# Mask number for a row of holes in grouped guiding templates

## The premises

**Student:** I have a long row of holes at pitch $p$, a guiding template may hold up to $g$ of them, and the spacing limit on one mask is $D$. The claim is that the least number of masks is $1+\lceil (D/p-1)/g\rceil$. Before I accept a formula with a stray 1 in two places, I want to know what is being minimised, and under which rules.

**Lecturer:** There are four premises.

1. **Row.** There are $N$ holes on a straight line, with centres at $x_i=ip$ for $i=0,1,\dots,N-1$.
2. **Templates.** The row is divided into templates. Each template is a run of consecutive holes, of any size from 1 to $g$, and each hole belongs to a single template.
3. **Masks.** Each template is assigned, whole, to a single mask.
4. **Spacing.** If two different templates are on the same mask, the centres of their nearest holes are at least $D$ apart, where $D>p$. A distance equal to $D$ is allowed. No spacing rule applies between templates on different masks.

Call a choice of templates and masks that obeys these premises a *plan*. We minimise the number of masks over all plans, so both the grouping and the assignment are ours to choose.

I write $\lceil y\rceil$ for the smallest integer not below $y$, and $\lfloor y\rfloor$ for the largest integer not above it. By this definition, for an integer $n$ the statements $n\ge y$ and $n\ge\lceil y\rceil$ are equivalent.

**Student:** Two neighbouring holes in one template are $p$ apart, and $p$ is less than $D$. Doesn't that break your own rule?

**Lecturer:** Premise 4 concerns different templates. In this model the mask defines the outline of a template as one feature, and the block copolymer forms the holes inside that outline at pitch $p$. The copolymer enters the problem through $p$ and $g$, and the exposure enters through $D$. All three are the same for every mask.

**Student:** If the mask defines outlines, the limit ought to apply between outlines. Why do you measure between hole centres?

**Lecturer:** One form converts into the other. Suppose that a template of any size extends a length $w$ beyond the centre of each end hole, and that outlines on one mask need a clear space $s$. Two templates whose nearest hole centres are $d$ apart leave a space $d-2w$. The requirement $d-2w\ge s$ is then premise 4 with $D=s+2w$. From here on, every distance is between centres.

**Student:** And what is the condition $D>p$ for?

**Lecturer:** If $D\le p$, every pair of holes is at least $D$ apart and one mask carries the whole row. With $D>p$, two neighbouring templates, whose nearest holes are $p$ apart, must go on different masks.

## Distances as counts of holes

**Student:** The templates may have different sizes. How do you keep track of the distances between them?

**Lecturer:** Number the templates from left to right as $T_0,T_1,\dots,T_{M-1}$, and let $T_j$ contain $n_j$ holes. Take two of them, $T_a$ and $T_b$ with $a<b$. Their nearest holes are the last hole of $T_a$ and the first hole of $T_b$. If the last hole of $T_a$ has index $i$, the templates in between occupy the next $n_{a+1}+\dots+n_{b-1}$ indices, and the first hole of $T_b$ comes one step after those. The distance is therefore

$$d_{ab}=p\left(1+\sum_{j=a+1}^{b-1}n_j\right). \tag{1}$$

For neighbouring templates the sum is empty and $d_{ab}=p$.

Say that two templates *conflict* when $d_{ab}<D$. By premise 4, an assignment of masks is a plan when no two conflicting templates share a mask. This is a colouring problem: the templates are the vertices of a graph, the conflicts are its edges, and the masks are the colours.

**Student:** But the graph depends on the grouping, so colouring one graph well does not settle the minimum.

**Lecturer:** That is why the proof has two parts. First we construct a plan with a certain number of masks. Then we show that no grouping admits a plan with fewer.

## A plan that works

**Lecturer:** Start at the left end and fill each template with $g$ holes, leaving any remainder to a shorter last template. Then deal the templates to $k$ masks in rotation, so that $T_j$ goes on mask number $j \bmod k$.

Two templates on the same mask have indices that differ by a multiple of $k$, so at least $k-1$ templates lie between them. Each of those holds $g$ holes. By equation (1), the smallest distance between different templates on one mask is

$$d_k=\big[(k-1)g+1\big]\,p. \tag{2}$$

**Student:** I get $kgp$. The pattern repeats after $k$ templates of $g$ holes each.

**Lecturer:** That is the distance from the first hole of one template to the first hole of the next template on its mask. The rule is measured from the *last* hole of the earlier template, which lies $(g-1)p$ further along. Subtracting this length gives

$$kgp-(g-1)p=\big[(k-1)g+1\big]\,p,$$

in agreement with equation (2).

**Student:** What about the short template at the end? It could bring two templates closer than equation (2) says.

**Lecturer:** The sum in equation (1) runs over templates strictly between $T_a$ and $T_b$. The last template of the row lies between no pair, so its size does not enter any distance.

The rotation is therefore a plan if $d_k\ge D$. Introduce the ratio $r=D/p$, which exceeds 1. The condition becomes

$$(k-1)g+1\ge r,\qquad\text{that is,}\qquad k-1\ge\frac{r-1}{g}.$$

Since $k-1$ is an integer, its smallest admissible value is

$$q=\left\lceil\frac{r-1}{g}\right\rceil, \tag{3}$$

and $q\ge1$ because $r>1$. So $q+1$ masks suffice for a row of any length.

This accounts for both of your stray ones. The 1 subtracted from $r$ appears because a distance, counted in pitches, is one more than the number of holes in between. The 1 added to $q$ is the mask of the template we start from, and the other $q$ masks carry the templates that fill the gap after it.

## No plan does better

**Student:** You have tested one regular pattern. I could mix large and small templates, or abandon the rotation and reuse a mask wherever it happens to fit. The ceiling in equation (3) can leave slack, and an irregular plan might collect enough of it to drop a mask.

**Lecturer:** Then take any plan, with any sizes and any order of masks. The definition of the ceiling gives $q-1<(r-1)/g\le q$. Multiply by $g$ and add 1:

$$(q-1)g+1<r\le qg+1. \tag{4}$$

The construction used the right-hand inequality. Now we use the left-hand one.

Pick a block of consecutive templates, at most $q+1$ in number, and any two templates $T_a$ and $T_b$ in that block. Then $b-a\le q$, so at most $q-1$ templates lie between them. By premise 2, each of these has at most $g$ holes. Equations (1) and (4) give

$$d_{ab}\le\big[(q-1)g+1\big]\,p<rp=D. \tag{5}$$

Every pair in the block conflicts. No two of its templates can share a mask, so the block needs as many masks as it has templates. In particular, a plan that contains $q+1$ templates uses at least $q+1$ masks.

**Student:** Where did my small templates go in that argument?

**Lecturer:** Into the inequality $n_j\le g$. Making an intervening template smaller reduces the sum in equation (1), which brings the templates on either side closer together. It cannot remove a conflict within the block.

**Student:** And the slack that I wanted to collect along the row?

**Lecturer:** Equation (5) holds for each block of $q+1$ consecutive templates separately. It involves the sizes within that block and nothing else, so no choice made elsewhere in the row can relieve it. The order of the masks did not enter the argument either.

## How long the row must be

**Student:** Your lower bound needs $q+1$ templates to exist. A row of $g$ holes fits into one template on one mask, while your formula gives at least two. So what does "long" mean?

**Lecturer:** We can solve the problem for every $N$ and read off the answer. Since no template holds more than $g$ holes, every plan has at least

$$M_0=\left\lceil\frac{N}{g}\right\rceil$$

templates. Its first $\min(M_0,\,q+1)$ templates form a block to which equation (5) applies, so it uses at least that many masks.

The constructed plan has $M_0$ templates, dealt in rotation to $q+1$ masks. If $M_0<q+1$, each template gets a mask of its own and the remaining masks stay empty. Otherwise all $q+1$ masks are used. The construction thus meets the lower bound in both cases, and

$$k_{\min}(N)=\min\left(\left\lceil\frac{N}{g}\right\rceil,\;q+1\right). \tag{6}$$

The second entry is the minimum when $\lceil N/g\rceil\ge q+1$. This is equivalent to $N/g>q$, and hence to $N\ge qg+1$. That is the meaning of a long row. Writing $K_g$ for its minimum mask number, we have, under premises 1 to 4,

$$\boxed{K_g=1+\left\lceil\frac{D/p-1}{g}\right\rceil\qquad\text{for } D>p,\quad N\ge qg+1.} \tag{7}$$

**Student:** Distances along the row come in whole pitches. Shouldn't $D/p$ be rounded up before you divide by $g$?

**Lecturer:** You may do so, and the result is the same. Let

$$m=\lceil r\rceil,$$

the smallest allowed separation, in pitches, between different templates on one mask. For any integer $j$, the number $jg+1$ is an integer, so $jg+1\ge r$ is equivalent to $jg+1\ge m$. The two inequalities have the same smallest solution $j$, which gives

$$q=\left\lceil\frac{r-1}{g}\right\rceil=\left\lceil\frac{m-1}{g}\right\rceil. \tag{8}$$

The mask number therefore depends on $D$ and $p$ through the single integer $m$, and $m\ge2$.

## A second count

**Student:** I would have argued differently. I would find the largest share of the holes that one mask can carry, and then ask how many such shares cover the row. Does that give another answer?

**Lecturer:** Let us carry it out. Suppose that one mask carries $n$ holes in $t$ templates. Between two successive templates of that mask lie at least $m-1$ holes belonging to other masks. There are $t-1$ such gaps, and they overlap neither each other nor the mask's own holes. All of these holes must fit into the row:

$$n+(t-1)(m-1)\le N.$$

Each template holds at most $g$ holes, so $t\ge n/g$. Because $m-1$ is positive, replacing $t$ by $n/g$ cannot increase the left side. Collecting the terms in $n$ gives

$$n\left(1+\frac{m-1}{g}\right)\le N+m-1,\qquad\text{so}\qquad n\le\frac{g\,(N+m-1)}{g+m-1}. \tag{9}$$

As $N$ grows, this bound on the share $n/N$ tends to $g/(g+m-1)$. The $k$ masks together carry all $N$ holes, so $k$ times the bound on $n$ is at least $N$:

$$k\ge\left(1+\frac{m-1}{g}\right)\frac{N}{N+m-1}. \tag{10}$$

The last factor tends to 1. By equation (8), $(m-1)/g>q-1$, so the limit of the right side is greater than $q$. For sufficiently large $N$ the right side itself exceeds $q$, and the integer $k$ is at least $q+1$. Your count leads to the same minimum as equation (7).

## The saving

**Student:** Then how many masks does grouping save? With $g$ holes in each template I would expect to divide the ungrouped number by $g$.

**Lecturer:** Without grouping, $g=1$, and equations (7) and (8) give $K_1=1+(m-1)=m$. The saving is

$$K_1-K_g=(m-1)-\left\lceil\frac{m-1}{g}\right\rceil=\left\lfloor\frac{(m-1)(g-1)}{g}\right\rfloor. \tag{11}$$

The last step uses $-\lceil y\rceil=\lfloor -y\rfloor$ and then moves the integer $m-1$ inside the floor.

As for dividing by $g$, equation (8) says that

$$K_g-1=\left\lceil\frac{K_1-1}{g}\right\rceil.$$

It is the number of masks *beyond the first* that is divided by $g$ and rounded up. Those masks fill the gap of $m-1$ holes, and each of them can now fill $g$ places of it.

**Student:** Is my estimate $\lceil m/g\rceil$ wrong, then, or just another way of writing yours?

**Lecturer:** Compare the two ceilings. Going from $m-1$ to $m$ raises $\lceil (m-1)/g\rceil$ by one if $g$ divides $m-1$, and leaves it unchanged otherwise. Your estimate thus equals $K_g$ when $g$ divides $m-1$. In every other case it is one mask too few.

We can also bound the factor by which the mask number falls. From $y\le\lceil y\rceil<y+1$ we have

$$\frac{m+g-1}{g}\le K_g<\frac{m+2g-1}{g}.$$

Dividing $K_1=m$ by each member reverses the inequalities:

$$\frac{gm}{m+2g-1}<\frac{K_1}{K_g}\le\frac{gm}{m+g-1}. \tag{12}$$

For $g\ge2$ the upper bound is less than $g$. Both bounds tend to $g$ as $m$ grows at fixed $g$, so your factor of $g$ is the limit for a spacing rule that spans many pitches.

**Student:** Suppose that the number of masks is fixed in advance. What must the templates do?

**Lecturer:** By equations (3) and (7), $k$ masks suffice for rows of every length when $k-1\ge(r-1)/g$, and they fail for a long row otherwise. For $k\ge2$ we can solve this condition for each quantity in turn:

$$g\ge\left\lceil\frac{D/p-1}{k-1}\right\rceil,\qquad p\ge\frac{D}{(k-1)g+1},\qquad D\le\big[(k-1)g+1\big]\,p. \tag{13}$$

Two masks therefore suffice once $g\ge m-1$. Raising $g$ further saves no additional mask as long as $N>g$, because the row then contains two neighbouring templates, and these conflict.

**Student:** With two masks, must all the templates be full?

**Lecturer:** No. Neighbouring templates conflict, so the two masks must alternate. Successive templates on one mask are then separated by a single template $T_j$, and equation (1) gives their distance as $(1+n_j)p$. This is at least $D$ when $n_j\ge m-1$, and less than $D$ otherwise. More distant pairs on the same mask are further apart still. An alternating assignment is thus a plan precisely when every template other than the first and the last satisfies

$$m-1\le n_j\le g. \tag{14}$$

The two end templates may have any size from 1 to $g$.

## Numerical illustration

**Student:** Then take a model row of holes formed by a high-$\chi$ block copolymer. The given pitch is 18 nm, the limit between hole centres is 70 nm, and a template holds up to 4 holes. How many masks do I need?

**Lecturer:** The ratio is $r$ = 3.89, so $m$ = 4. Without grouping you need 4 masks. With grouping, $(r-1)/g$ = 0.722, whose ceiling is $q$ = 1. Equation (7) gives **2 masks** for any row of at least 5 holes, and equation (11) gives a saving of 2 masks.

Call the masks A and B. The plan reads AAAA BBBB AAAA BBBB, and so on. The first template on A ends at $x$ = 54 nm, and the next one on A starts at $x$ = 144 nm. Their distance is 90 nm, which exceeds the limit by 20 nm.

Your division by $g$ would have given 1 mask. That would put neighbouring templates on the same mask with their nearest holes 18 nm apart, in violation of premise 4. Equation (9) shows the same shortfall: in the limit of a long row, one mask carries at most a fraction 0.571 of the holes.

**Student:** The quotient was below 1, so there is slack. Do I need four-hole templates at all?

**Lecturer:** For two masks, equation (13) requires $g$ to be at least 3. Here are the results for each size limit at the same $p$ and $D$. The distance $d_k$ is equation (2) with $k=K_g$. The last column is the smallest pitch that equation (13) allows with that number of masks.

| $g$ | $(r-1)/g$ | Masks $K_g$ | $d_k$ (nm) | Margin $d_k-D$ (nm) | Smallest pitch (nm) |
|---|---|---|---|---|---|
| 1 | 2.89 | 4 | 72 | 2 | 17.5 |
| 2 | 1.44 | 3 | 90 | 20 | 14.0 |
| 3 | 0.963 | 2 | 72 | 2 | 17.5 |
| 4 | 0.722 | 2 | 90 | 20 | 14.0 |

**Student:** So three-hole templates already reach the same mask number. What does the fourth hole add?

**Lecturer:** It adds a choice of sizes or a larger margin. By equation (14), each interior template may now hold either 3 or 4 holes. If you fill them all, the margin rises from 2 nm to 20 nm, and the smallest pitch that two masks can serve falls from 17.5 nm to 14.0 nm. At the given pitch of 18 nm, four-hole templates reduce the mask number from 4 to 2, and by equation (5) no plan for a long row uses fewer.

The least number of masks $K_g$ for a long row, from equation (7), is plotted against $D/p$ for templates of up to 1, 2, 3 and 4 holes. Every staircase starts at two masks and has steps of width $g$, so larger templates postpone each additional mask. At our ratio $r$ = 3.89, the curves for $g=3$ and $g$ = 4 both give 2 masks, but the first steps up as soon as $D/p$ exceeds 4, while the second holds until $D/p$ exceeds 5.

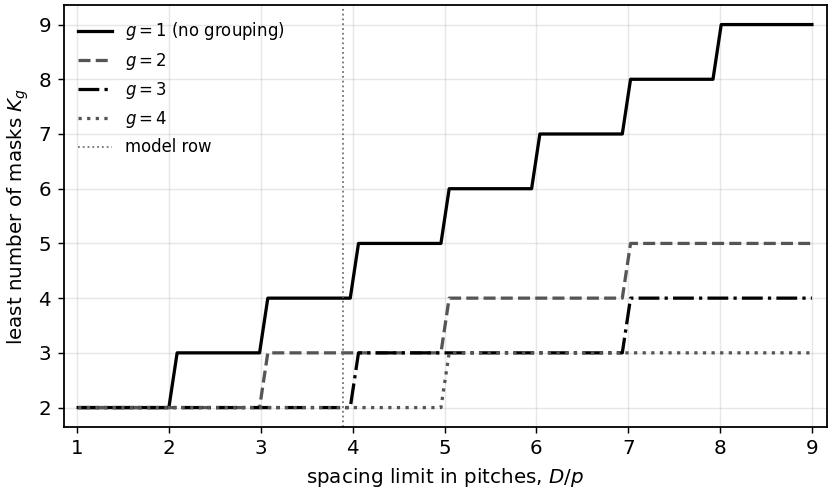

